# The point-beam assumption in the inverse-radius scan law

**Student:** The scan law for a spinning disc says that the radial speed must be $v(R)=c/R$. The derivation treats the beam as a point, while an oxygen beam for buried oxide is centimetres across. Why should I believe the law?

**Lecturer:** Then let us find the line where the point enters. The disc spins about an axis parallel to the beam, and the distance $R$ from that axis to a reference point in the beam changes at the rate $v$. The current $I$ is constant, each ion carries the charge $qe$, and the wafers lie flat in the plane of the disc. The spin is fast, in the sense that the dose may be averaged over the angle of the disc. In a time $dt$ the beam delivers $I\,dt/(qe)$ ions. Now comes the assumption: all of them land in the ring between $R$ and $R+dR$, whose area is $2\pi R\,dR$. So the dose per pass is

$$D_0=\frac{I\,dt}{qe\,2\pi R\,dR}=\frac{I}{2\pi qe\,R\,v}.$$

It is independent of $R$ if $Rv=c$ is constant. Then $R\,dR=c\,dt$, and an outward pass that starts at $R_1$ follows

$$R(t)^2=R_1^2+2ct,\qquad D_0=\frac{I}{2\pi qe\,c}.$$

**Student:** That middle sentence is what I object to. Give me a machine, and I will show you the damage.

**Lecturer:** Take a singly charged O⁺ beam of 50 mA and a total dose of 1.8 × 10¹⁸ cm⁻², delivered in 200 passes. The wafers have a diameter of 200 mm and are centred 500 mm from the spin axis, so they occupy disc radii from 400 to 600 mm. The reference point travels between $R_1=$ 350 mm and $R_2=$ 650 mm. Each pass must supply 9.00 × 10¹⁵ cm⁻², and $c=I/(2\pi qeD_0)$ gives 5.52 cm²/s. The radial speed is 1.38 mm/s at the inner wafer edge and 0.920 mm/s at the outer one.

**Student:** Now give the beam a width. Say a uniform rectangular block with a radial half-width $a$ of 20 mm and a tangential half-width $b$ of 30 mm, both assumed. Near the inner wafer edge, $R$ changes by 10 percent from one side of the block to the other. The speed is right for the middle and wrong for both sides. I expect an error of order $(a/r)^2$ at least.

**Lecturer:** Your premise is right, and your conclusion needs a calculation. Put coordinates in the beam with their origin at the reference point: $x$ points radially outward, $y$ points along the tangent. A small element of the beam at $(x,y)$ carries the current $dI$. Which disc radius does it hit?

**Student:** Pythagoras gives $s=\sqrt{(R+x)^2+y^2}$.

**Lecturer:** And as the scan proceeds, $x$ and $y$ stay fixed while $R$ changes, so $s\,ds=(R+x)\,dR$. This element covers the ring area $2\pi s\,ds$ in the time $dt$. Its contribution to the dose is therefore

$$dD=\frac{dI\,dt}{qe\,2\pi s\,ds}=\frac{dI}{2\pi qe\,(R+x)\,v}=\frac{dI}{2\pi qe\,c}\,\frac{R}{R+x}.$$

**Student:** There is my error: $R/(R+x)$ is not 1, and it is curved in $x$. Expand it and you get $1-x/R+x^2/R^2$. The quadratic term survives in a symmetric beam.

**Lecturer:** It would survive if you added the contributions at one instant, with one common $R$. At that instant the elements hit different rings. To find the dose on one ring of radius $r$, we must add contributions made at different times. The element $(x,y)$ reaches the ring when $(R+x)^2+y^2=r^2$, that is, when

$$R=\sqrt{r^2-y^2}-x.$$

Insert this into the fraction.

**Student:** The denominator $R+x$ becomes $\sqrt{r^2-y^2}$, and the numerator is that root minus $x$. So the fraction is $1-x/\sqrt{r^2-y^2}$. It is linear in $x$!

**Lecturer:** Now sum over the beam, and write $\langle\cdot\rangle$ for an average weighted with the current:

$$\frac{D(r)}{D_0}=1-\left\langle\frac{x}{\sqrt{r^2-y^2}}\right\rangle .$$

No expansion has been made. If the current at every height $y$ is balanced about $x=0$, the average vanishes and the dose is $D_0$, whatever the width of the beam.

**Student:** So one side of the block gives too much, the other too little, and they cancel. But I can see the reason for a linear term in one picture and a curved term in the other. Which quantity is the linear one?

**Lecturer:** The dwell time. The time spent per unit of $R$ is $1/v=R/c$, which is linear in $R$. A symmetric average of a linear function equals its value at the centre. The speed $c/R$ is curved, but the dose counts time.

**Student:** You have used the formula for a complete crossing. Near the end of the scan, part of the beam never reaches the ring.

**Lecturer:** That is a premise, and it must be stated: for each wafer radius $r$ and each element of the beam, the value $R=\sqrt{r^2-y^2}-x$ has to lie between $R_1$ and $R_2$. We also need $|y|<r$ and $R+x>0$, so that each element crosses the ring once per pass. We will check the end points when the beam is fully specified.

**Student:** Then the point assumption costs nothing, and we can stop.

**Lecturer:** It costs nothing for a balanced beam. Drop the balance as well. For $|y|<r$ we expand

$$\frac{1}{\sqrt{r^2-y^2}}=\frac1r+\frac{y^2}{2r^3}+\dots$$

and obtain

$$\frac{D(r)}{D_0}=1-\frac{\langle x\rangle}{r}-\frac{\langle xy^2\rangle}{2r^3}-\dots$$

The first correction is $-\delta/r$, with $\delta=\langle x\rangle$. What matters first is the distance from the reference point to the centroid of the current, and the width does not enter.

**Student:** Why the minus sign? If the centroid lies further out, I would expect more dose further out.

**Lecturer:** Follow an element with $x>0$ and $y=0$. It reaches the ring $r$ when the reference point is at $R=r-x$. There the scan runs at $c/(r-x)$, which is faster than the required $c/r$. The element spends too little time on the ring, and the dose is low. The deficit $\delta/r$ is larger at small $r$, so the dose does rise outward, as you expected, while it stays below $D_0$.

**Student:** Low everywhere? The current is constant and the pass takes the same time. Where did the missing ions go?

**Lecturer:** Take a point beam displaced by $\delta$. It sweeps the rings from $R_1+\delta$ to $R_2+\delta$, whose total area exceeds the intended one. Count the ions there, in units of $D_0$:

$$\int_{R_1+\delta}^{R_2+\delta}\left(1-\frac{\delta}{r}\right)2\pi r\,dr=\pi\left(R_2^2-R_1^2\right).$$

This is the number that the undisplaced beam delivers. No ion is missing; the same ions are spread over a larger area.

**Student:** Fine. Now make the beam unbalanced in a way that I can picture.

**Lecturer:** Keep your block as the main part of the beam and put the reference point at its centre. Assume that a fraction $f$ of 10 percent of the current sits in a second block of the same shape, shifted outward by an assumed distance $d$ of 20 mm. The main block has $\langle x\rangle=0$ and the second has $\langle x\rangle=d$, so

$$\delta=fd,$$

which is 2 mm.

**Student:** First the end points, as you promised.

**Lecturer:** The beam now extends from $x=-a$ to $x=d+a$. The smallest $R$ needed is for the outermost corner of the beam at the inner wafer edge: $\sqrt{r^2-b^2}-d-a$, or 358.9 mm. The largest is for the innermost side at the outer wafer edge: $r+a$, or 620 mm. Both lie within the travel of the reference point, so every element crosses every wafer radius completely.

**Student:** I still distrust your rings. Stand on one spot of the wafer and count what arrives.

**Lecturer:** Gladly. A spot at disc radius $r$ and angle $\theta$ has the beam coordinates $x=r\cos\theta-R$ and $y=r\sin\theta$. Fast spinning means that we average the current density $j$ over $\theta$, and the scan law gives $dt=R\,dR/c$. Hence

$$D(r)=\frac{1}{2\pi qe\,c}\int d\theta\int R\,j(r\cos\theta-R,\;r\sin\theta)\,dR .$$

For the shifted block alone, carrying a current $I'$, the density is $j=I'/(4ab)$ inside and zero outside. At fixed $\theta$ the spot is inside while $R$ runs from $r\cos\theta-d-a$ to $r\cos\theta-d+a$. What is the integral of $R$ over that interval?

**Student:** Length times midpoint: $2a\,(r\cos\theta-d)$. And $|y|<b$ limits the angle to $|\theta|<\arcsin(b/r)$. The cosine then integrates to $2b/r$, so I get

$$\frac{1}{4ab}\,2a\left[2b-2d\arcsin\frac br\right]=1-\frac{d}{b}\arcsin\frac br .$$

**Lecturer:** Your ring formula must agree. The average of $1/\sqrt{r^2-y^2}$ over $-b<y<b$ is $\arcsin(b/r)/b$, and multiplied by $d$ it gives the same deficit. The main block has $d=0$ and contributes no deficit. With the fractions $1-f$ and $f$ the whole beam gives

$$\frac{D(r)}{D_0}=1-\frac{\delta}{b}\arcsin\frac br=1-\frac{\delta}{r}\left(1+\frac{b^2}{6r^2}+\dots\right).$$

**Student:** So I can test the first correction against the full one. Put the numbers in.

**Lecturer:** Here is the deficit $1-D/D_0$ at three places on the wafer, for this model beam.

| Place | $r$ (mm) | $\delta/r$ (percent) | Full deficit (percent) |
|---|---|---|---|
| Inner edge | 400 | 0.5000 | 0.5005 |
| Centre | 500 | 0.4000 | 0.4002 |
| Outer edge | 600 | 0.3333 | 0.3335 |

At the inner edge the full deficit exceeds $\delta/r$ by 0.094 percent of its own value. That is the effect of the tangential height of the beam.

**Student:** In that case I raise the dose a little and forget the matter. One number fixes it.

**Lecturer:** One number fixes one radius. Suppose you rescale $c$ so that the wafer centre, at $r_c$, receives the intended dose. What remains is, to first order in $\delta$,

$$\frac{D(r)}{D(r_c)}-1\approx\delta\left(\frac1{r_c}-\frac1r\right).$$

With the full expression for our beam, the inner edge is still low by 0.101 percent, and the outer edge is high by 0.0670 percent.

**Student:** Then let the return pass undo it. Going outward the beam leads, going inward it lags.

**Lecturer:** Look at the contribution of one element again. An inward pass has the same speed at the same $R$, so the time $|dR|/|v|$ is the same, and $x$ is measured from the disc axis outward in both directions. The deficit is $x/\sqrt{r^2-y^2}$ on every pass. It repeats and does not cancel, so the relative error after 200 passes is the relative error after one.

**Student:** The charge integrator would notice.

**Lecturer:** What does it measure? The charge per pass is the current times the duration,

$$IT=\frac{I\,(R_2^2-R_1^2)}{2c},$$

with $T$ equal to 272 s here. Neither $x$ nor $y$ appears in it. A measurement of the total charge has the same reading for the balanced and the unbalanced beam.

**Student:** All right, but is it large enough to matter for a buried oxide? Tell me in nanometres.

**Lecturer:** For that we need a model of the layer. Assume that all implanted oxygen ends up in stoichiometric SiO₂ with an assumed density $n$ of 2.2 × 10²² formula units per cm³. Each unit holds two oxygen atoms, so the thickness is $D/(2n)$. The nominal dose gives 409 nm. Between the inner and the outer wafer edge the thickness then differs by 0.683 nm, with the thinner oxide at the inner edge. At the wafer centre the layer is 1.64 nm thinner than nominal, before any rescaling of the dose.

**Student:** Turn it round. If I allow a dose difference of 0.1 percent of $D_0$ between the two edges, how well must I know the centroid?

**Lecturer:** Use the first correction at both edges. Call their radii $r_a$ and $r_b$, with $r_a<r_b$. The difference of the two deficits is $\delta\,(1/r_a-1/r_b)$. Set it equal to the tolerance $\tau$:

$$|\delta|\le\frac{\tau\,r_a r_b}{r_b-r_a}.$$

This gives 1.20 mm. The assumed offset of 2 mm exceeds it.

**Student:** Do I have to reshape the beam, then?

**Lecturer:** Change the reference. Let the speed follow the centroid radius:

$$v=\frac{c}{R+\delta},\qquad (R+\delta)^2=(R_1+\delta)^2+2ct .$$

Repeat the calculation for one element. The factor $R/(R+x)$ becomes $(R+\delta)/(R+x)$, and on the ring $r$ it equals

$$1-\frac{x-\delta}{\sqrt{r^2-y^2}} .$$

The average of $x-\delta$ is zero, so the first correction is gone.

**Student:** The first one. What about the term with $y^2$?

**Lecturer:** In general it leaves $-\langle(x-\delta)y^2\rangle/(2r^3)$. This vanishes if the mean of $x$ is the same at every height $y$. In our beam both blocks span the same heights with uniform density, so the mean is $fd$ at each $y$. The average therefore vanishes to all orders, and the corrected scan gives $D_0$ on the whole wafer.

The plot below compares the deviation from the intended dose across the wafer for the original scan, for your rescaled $c$ and for the corrected scan, with $\delta$ = 2 mm and $b$ = 30 mm held fixed. Rescaling lifts the curve until it meets zero at the wafer centre, but the slope remains. Only the scan that follows the centroid is flat.

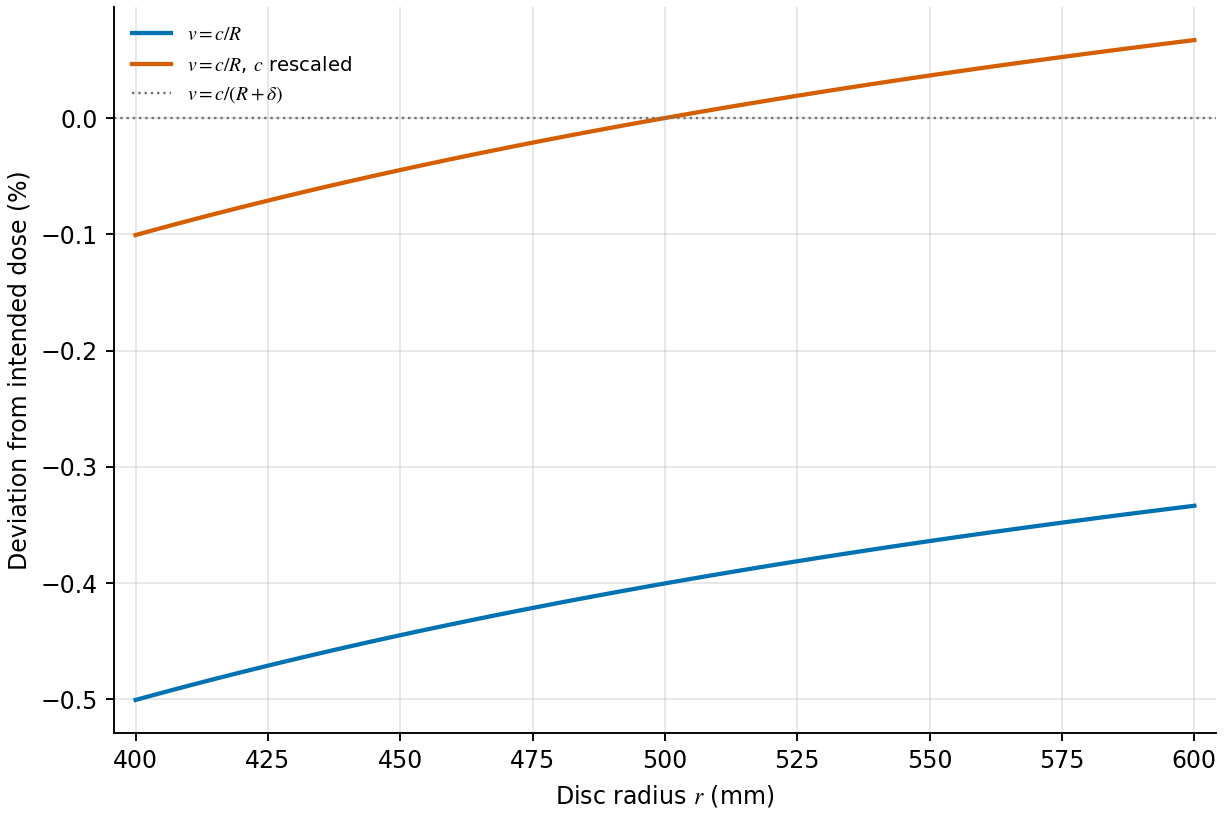

**Student:** So my objection was to the wrong property. I attacked the width, and the law survives it. What it needs is the right $R$.

**Lecturer:** Yes, under the premises we used: constant current, averaging over the disc angle, flat wafers normal to the beam, and complete crossings. Under these, $R$ in the law $v=c/R$ has to be the radius of the current centroid, and a misplacement $\delta$ changes the dose by the fraction $-\delta/r$ to first order.